# Two traps in series: margin comments on an inverse problem

**Beside the statement of the problem.** An electron crosses an 8 nm flash tunnel oxide through two traps. It enters trap 1 at rate $a$ if that trap is empty, hops to trap 2 at rate $b$ if trap 1 is filled and trap 2 is empty, and leaves trap 2 at rate $c$ if that trap is filled. Each trap holds at most one electron. There is no back-flow, and the rates are positive, constant in time and independent of the occupation of the other trap, except that a hop needs an empty target. Oxide thickness and field enter through $a$, $b$ and $c$.

An idealised charge sensor yields four steady-state readings. They were made for this exercise and rounded as data are; the errors are standard errors, taken as independent because each reading comes from a separate run.

| Reading | Value | Error |
|---|---|---|
| Electrons transferred per second, $J$ | 40.3 s⁻¹ | 0.4 s⁻¹ |
| Fraction of time trap 1 is empty, $x$ | 0.398 | 0.004 |
| Fraction of time trap 2 is filled, $y$ | 0.403 | 0.004 |
| Fraction of time both are filled, $f$ | 0.199 | 0.005 |

With $q>0$ the elementary charge, the current magnitude is $I=qJ=$ 6.46 × 10⁻¹⁸ A. Find $a$, $b$ and $c$ from the first three readings, and use the fourth to test the model.

**Beside “in the steady state”.** Write $p_{ij}$ for the probability that trap 1 holds $i$ electrons and trap 2 holds $j$. Equating the flow into and out of the states 00, 11 and 01 gives

$$
c\,p_{01}=a\,p_{00},\qquad a\,p_{01}=c\,p_{11},\qquad b\,p_{10}=(a+c)\,p_{01}.
$$

The hop carries $J=b\,p_{10}=(a+c)p_{01}$. The first two balances show that entry and exit carry the same flow:

$$
a(p_{00}+p_{01})=(c+a)p_{01}=J,\qquad c(p_{01}+p_{11})=(c+a)p_{01}=J .
$$

**Beside the minus sign in the current formula.** The last lines can be read as fractions of time:

$$
\frac Ja=p_{00}+p_{01},\qquad \frac Jb=p_{10},\qquad \frac Jc=p_{01}+p_{11},\qquad \frac J{a+c}=p_{01}.
$$

Adding the first three counts state 01 twice. In that state the path waits for an entry and for an exit at the same time. Subtracting it once leaves the total probability, 1, so that

$$
\frac Iq=J=\frac{1}{\dfrac1a+\dfrac1b+\dfrac1c-\dfrac1{a+c}} .
$$

If repulsion forbids double filling, entry needs both traps empty. State 11 is absent, and the three remaining states have probabilities $J/a$, $J/b$ and $J/c$. Their sum is 1, so the last term disappears:

$$
\frac{I}{q}=\frac{1}{1/a+1/b+1/c}.
$$

**Beside “solve for the rates”.** With double filling allowed, $x=p_{00}+p_{01}$ and $y=p_{01}+p_{11}$. Therefore

$$
a=\frac Jx,\qquad c=\frac Jy,\qquad p_{01}=\frac{J}{a+c}=\frac{xy}{x+y}.
$$

The remaining probability is that of state 10, called $z$ here:

$$
z=p_{10}=1-x-y+\frac{xy}{x+y},\qquad b=\frac Jz .
$$

The readings give $z=$ 0.399. Three readings thus fix three rates, with no starting guess.

**Beside the temptation to multiply occupancies.** The hop needs the joint probability $p_{10}$. The product of the separate probabilities, $(1-x)(1-y)$, differs from it by

$$
p_{10}-(1-x)(1-y)=p_{10}p_{01}-p_{00}p_{11}=p_{01}(p_{10}-p_{01}),
$$

because the balances give $p_{00}p_{11}=p_{01}^2$. Since $p_{10}/p_{01}=(a+c)/b$, the difference vanishes if and only if $b=a+c$. Here the product would give $b=$ 112.1 s⁻¹ in place of the value found below.

**Beside “errors carry through”.** To first order in the errors, the logarithms give

$$
\frac{\delta a}{a}=\frac{\delta J}{J}-\frac{\delta x}{x},\qquad
\frac{\delta c}{c}=\frac{\delta J}{J}-\frac{\delta y}{y},\qquad
\frac{\delta b}{b}=\frac{\delta J}{J}-\frac{z_x\,\delta x+z_y\,\delta y}{z},
$$

where the partial derivatives are

$$
z_x=-1+\frac{y^2}{(x+y)^2},\qquad z_y=-1+\frac{x^2}{(x+y)^2}.
$$

Independent errors add in squares:

$$
\left(\frac{\sigma_a}{a}\right)^2=\left(\frac{\sigma_J}{J}\right)^2+\left(\frac{\sigma_x}{x}\right)^2,\qquad
\left(\frac{\sigma_c}{c}\right)^2=\left(\frac{\sigma_J}{J}\right)^2+\left(\frac{\sigma_y}{y}\right)^2,
$$

$$
\left(\frac{\sigma_b}{b}\right)^2=\left(\frac{\sigma_J}{J}\right)^2+\left(\frac{z_x\sigma_x}{z}\right)^2+\left(\frac{z_y\sigma_y}{z}\right)^2 .
$$

The inferred rates are

- $a=$ 101.3 ± 1.4 s⁻¹
- $b=$ 100.9 ± 1.5 s⁻¹
- $c=$ 100.0 ± 1.4 s⁻¹

**Beside the question “are the three rates equal?”.** The three errors are not independent, since all three rates contain the same $J$. The ratios $c/a=x/y$ and $b/a=x/z$ do not contain it, so equality can be tested on $x$ and $y$ alone. The condition $a=c$ requires $x=y$. Then $a=b$ requires

$$
x=z=1-2x+\frac x2,\qquad\text{hence}\qquad x=y=\frac25 .
$$

The readings deviate from $2/5$ by −0.50 and 0.75 standard errors. Both deviations are smaller than one standard error, so the data are compatible with a single rate $k=a=b=c$.

**Beside “fit one rate”.** Once equality is imposed, $x$ and $y$ equal $2/5$ for every $k$ and carry no information about its size. The current formula becomes $J=k/(3-\tfrac12)=2k/5$, so

$$
k=\frac{5J}{2},\qquad \sigma_k=\frac{5\sigma_J}{2}.
$$

This gives $k=$ 100.8 ± 1.0 s⁻¹. The error is smaller than each of the three separate ones, because the errors of $x$ and $y$ no longer enter.

**Beside “double filling is allowed”.** The fourth reading has not been used yet. The model predicts it from $x$ and $y$, without assuming equal rates:

$$
f=p_{11}=y-p_{01}=\frac{y^2}{x+y}.
$$

Its error follows from the derivatives $f_x=-y^2/(x+y)^2$ and $f_y=1-x^2/(x+y)^2$:

$$
\sigma_{f,\text{pred}}^2=(f_x\sigma_x)^2+(f_y\sigma_y)^2 .
$$

The prediction is 0.203 ± 0.003, against the reading 0.199 ± 0.005. The difference is smaller than the combined standard error $\sqrt{\sigma_f^2+\sigma_{f,\text{pred}}^2}$. Repulsion that forbids double filling would require $f=0$, which lies 40 standard errors from the reading.

**Beside the choice between the two current formulas.** With equal rates and forbidden double filling, $J=k/3$. Reading the same current with that formula would give $k=3J=$ 120.9 s⁻¹, larger than $5J/2$ by the factor $6/5$. The shift, $J/2$, is 20 times $\sigma_k$. A smaller error in $J$ does not remove it, since the factor $6/5$ does not depend on $J$; the reading of $f$ decides between the formulas.

The two current formulas nearly coincide while the hop is slow and separate as it becomes fast, with the larger current where double filling is allowed. The curves show $J$ against the hop rate $b$, with entry and exit held at $a=c=k=$ 100.8 s⁻¹. The curve for allowed double filling meets the reading of $J$ at $b=k$, whereas the other reaches it only at $b=2k$.

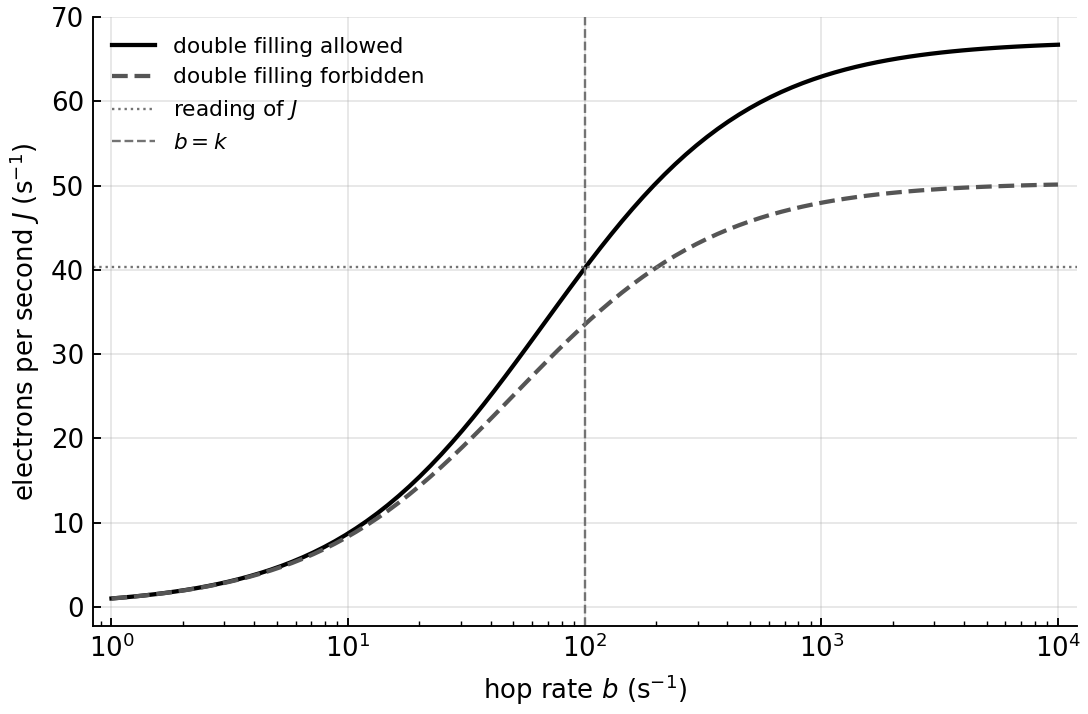

**Result.** The data are compatible with one common rate, $k=$ 100.8 ± 1.0 s⁻¹, for entry, hop and exit, with double filling allowed.